Dear colleague,

Suppose you grow silicon from a silane beam at a surface temperature $T$ = 1000 K, with a trace of phosphine at $p$ = 10⁻⁸ Torr in the chamber. In which direction, and by how much, does the growth rate move if you change one condition at a time: the phosphine pressure, the surface temperature, the temperature of the phosphine gas, its sticking coefficient or the silane flux?

**The model**

My answers hold for a model surface defined by five premises.

1. There are $N$ equivalent sites per unit area. Each adsorbed P atom blocks one site, and a fraction $\theta$ is blocked. The atoms are randomly distributed at all times, so a pair of neighbouring sites is free with probability $(1-\theta)^2$ and doubly occupied with probability $\theta^2$.
2. PH₃ and SiH₄ each need two free neighbouring sites to dissociate, and each leaves one P or one Si atom. Their sticking coefficients on the clean surface, $S_P$ and $S_{Si}$, are independent of the surface and gas temperatures.
3. Hydrogen leaves at once, so its coverage is zero. Phosphorus stays on top of the growing layer, with its incorporation set to zero, and deposited silicon renews the sites.
4. Phosphorus leaves by $2\mathrm P\to\mathrm P_2$. The number of P₂ molecules released per site and unit time is $k_2\theta^2$, with $k_2=\nu\exp(-E/k_BT)$.
5. Phosphine is a Maxwellian gas of molecular mass $m$ and temperature $T_g$, so its flux is $F_P=p/\sqrt{2\pi mk_BT_g}$. The silane flux $F_{Si}$ is set independently.

Each adsorption adds one P atom and each desorption removes two:

$$N\frac{d\theta}{dt}=S_PF_P(1-\theta)^2-2k_2N\theta^2. \qquad (1)$$

In the steady state the two terms are equal. Taking the positive square root gives $\theta/(1-\theta)=b$, that is

$$\theta=\frac{b}{1+b},\qquad b=\sqrt{\frac{S_PF_P}{2k_2N}}. \qquad (2)$$

With $n$ atoms per unit volume of film, the clean surface grows at $G_0=S_{Si}F_{Si}/n$. Silane needs a free pair, so the poisoned surface grows at

$$G=G_0(1-\theta)^2=\frac{G_0}{(1+b)^2}. \qquad (3)$$

**Your starting point**

Take $m$ = 34 amu, $T_g$ = 300 K and $F_{Si}$ = 10¹⁶ cm⁻² s⁻¹. I assume the round parameters $N$ = 7 × 10¹⁴ cm⁻², $n$ = 5 × 10²² cm⁻³, $S_P$ = 1, $S_{Si}$ = 0.01, $\nu$ = 10¹³ s⁻¹ and $E$ = 3.0 eV, so all the numbers below belong to the model.

They give $F_P$ = 3.48 × 10¹² cm⁻² s⁻¹ and $k_2$ = 0.00760 s⁻¹, hence $b$ = 0.572 and $\theta$ = 0.364. The phosphine lowers the growth rate from 0.0200 nm/s to 0.00809 nm/s, a fraction 0.405 of the clean value.

**The predictions by reasoning**

Everything that concerns phosphorus enters (3) through $b$, and

$$\frac{\partial\ln G}{\partial\ln b}=-\frac{2b}{1+b}=-2\theta. \qquad (4)$$

The coverage therefore sets the sensitivity. If a change multiplies $b$ by $\lambda$, holding the slope (4) at its starting value gives the estimate that $G$ is multiplied by $\lambda^{-2\theta}$.

*More phosphine slows growth.* More sites are blocked, but the pair desorption rises with $\theta^2$ and the adsorption is hindered, so that $b\propto\sqrt p$ and $\partial\ln G/\partial\ln p=-\theta$. Since $\theta<1$, doubling the pressure costs you less than half of the rate. The estimated factor is $2^{-\theta}$ = 0.777.

*A hotter surface grows faster.* Heating raises $k_2$ and frees sites. From $b\propto\exp(E/2k_BT)$ and (4), the apparent activation energy of growth is

$$k_BT^2\,\frac{\partial\ln G}{\partial T}=\theta E.$$

This is 1.09 eV, or a gain of 1.27 percent per kelvin, although the silane sticking coefficient of the model has no temperature dependence.

*Hotter phosphine at the same pressure speeds growth.* The gas density falls as $1/T_g$ while the mean speed rises as $\sqrt{T_g}$, so the flux falls. Then $b\propto T_g^{-1/4}$ and $\partial\ln G/\partial\ln T_g=\theta/2$ = 0.182.

*A smaller phosphine sticking coefficient speeds growth.* It enters through the product $S_Pp$, so halving it has the same effect as halving the pressure.

*More silane leaves the poisoning unchanged.* The silane flux does not appear in (1). Doubling it doubles both $G_0$ and $G$ at the same coverage.

**The predictions by calculation**

Let primes mark the state after the change. Putting $b'=\lambda b$ into (2) and (3) gives

$$\theta'=\frac{\lambda b}{1+\lambda b},\qquad \frac{G'}{G}=\frac{G_0'}{G_0}\,\frac{1}{[1+(\lambda-1)\theta]^2}. \qquad (5)$$

For a change of surface temperature, $\lambda=\exp[(E/2k_B)(1/T'-1/T)]$. The ratio $G_0'/G_0$ is 2 in the last row of the table and 1 in the others.

| Change | $\lambda$ | $\theta'$ | $G'/G$, estimated | $G'/G$ from (5) |
|---|---|---|---|---|
| Phosphine pressure doubled | 1.41 | 0.447 | 0.777 | 0.755 |
| Phosphine pressure cut to 1/10 | 0.316 | 0.153 | 2.31 | 1.77 |
| Surface 25 K hotter | 0.654 | 0.272 | 1.36 | 1.31 |
| Surface 25 K colder | 1.56 | 0.472 | 0.723 | 0.689 |
| $T_g$ doubled | 0.841 | 0.325 | 1.13 | 1.13 |
| $S_P$ halved | 0.707 | 0.288 | 1.29 | 1.25 |
| Silane flux doubled | 1 | 0.364 | 2 | 2 |

Every sign agrees with the reasoning. Wherever $\lambda\ne1$, the estimate lies above the calculated rate, because

$$\frac{\partial^2\ln G}{\partial(\ln b)^2}=-2\theta(1-\theta)$$

is negative and a concave curve lies below its tangent. This curvature is at most 1/2 in magnitude, so by Taylor's theorem the estimate of $\ln(G'/G)$ is too high by at most $(\ln\lambda)^2/4$. In the table the gap is largest for the tenfold cut in pressure.

The phosphine pressure is varied in the figure, which shows $G/G_0$ from (3) on logarithmic axes for a surface at 1000 K and for one 25 K hotter or colder, with the other conditions at their starting values. The estimate is the straight line of slope $-\theta$ that touches the 1000 K curve at your starting pressure of 10⁻⁸ Torr. The calculated rate bends below it on both sides, levelling off toward the clean value at low pressure and steepening toward $1/p$ at high pressure.

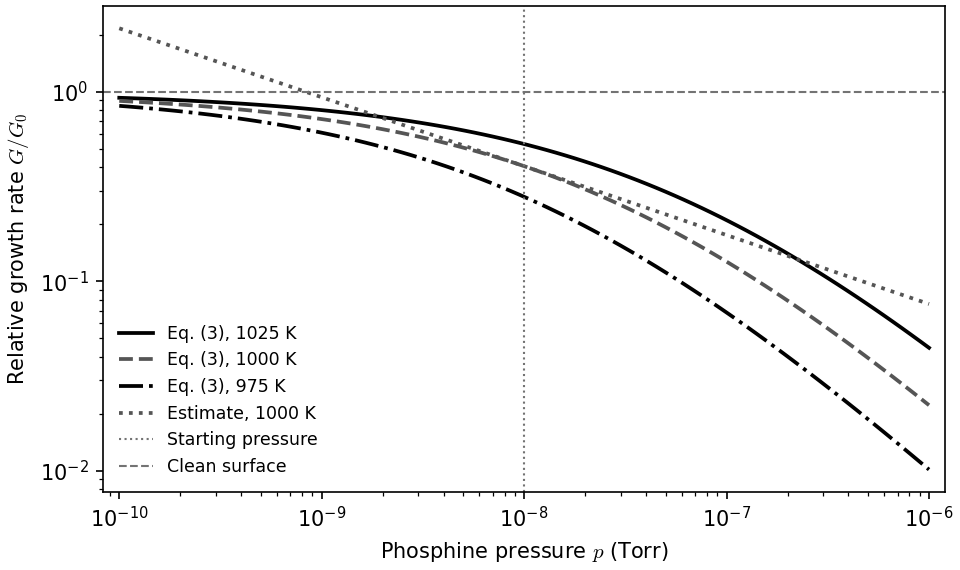

You can also cancel one change with another. The rate stays fixed if $p/k_2$ does, so a doubled pressure is offset when $1/T'=1/T-(k_B/E)\ln2$. This requires heating by 20.3 K.

**How far the pressure must fall**

By (3), the fractional loss of growth rate is

$$f=1-\frac{G}{G_0}=\frac{2b+b^2}{(1+b)^2}.$$

For $b\gg1$ the remaining rate falls as $1/p$. For $b\ll1$ the loss tends to $2b$, which is proportional to $\sqrt p$: in this limit, halving the loss takes a fourfold cut in pressure.

A chosen loss $f$ corresponds to $b_f=(1-f)^{-1/2}-1$, and so to the pressure $p_f=p\,(b_f/b)^2$. For $f$ = 0.1 you need 8.95 × 10⁻¹¹ Torr, and for $f$ = 0.01 you need 7.76 × 10⁻¹³ Torr. Reducing the loss from 0.1 to 0.01 thus costs a factor of 115 in pressure.

**How long you must wait**

Let a condition change abruptly at $t=0$, and write $u=\theta/(1-\theta)$ for the momentary coverage, so that $G=G_0/(1+u)^2$ and $u(0)=b$. Dividing (1) by $N(1-\theta)^2$, with the new parameters, gives

$$\frac{du}{dt}=2k_2'\,(b'^2-u^2). \qquad (6)$$

For $b'>0$, separation of variables yields

$$\frac{u-b'}{u+b'}=\frac{b-b'}{b+b'}\,e^{-t/\tau},\qquad \frac1\tau=4k_2'b'=\sqrt{\frac{8k_2'S_P'F_P'}{N}}.$$

For a small disturbance of your starting state, $\tau$ = 57.5 s. After the pressure is doubled it is 40.7 s, and after heating by 25 K it is 37.6 s. Both changes shorten the response, although they move the growth rate in opposite directions.

If you remove the phosphine altogether, $b'=0$ and (6) integrates to $1/u=1/b+2k_2t$. The recovery then follows a power law, because the remaining P atoms find partners less and less often. The loss falls to $f$ at

$$t_f=\frac{1}{2k_2}\left(\frac1{b_f}-\frac1b\right).$$

At 1000 K you would wait 1100 s for the loss to fall to 0.1, and 1.29 × 10⁴ s for it to fall to 0.01.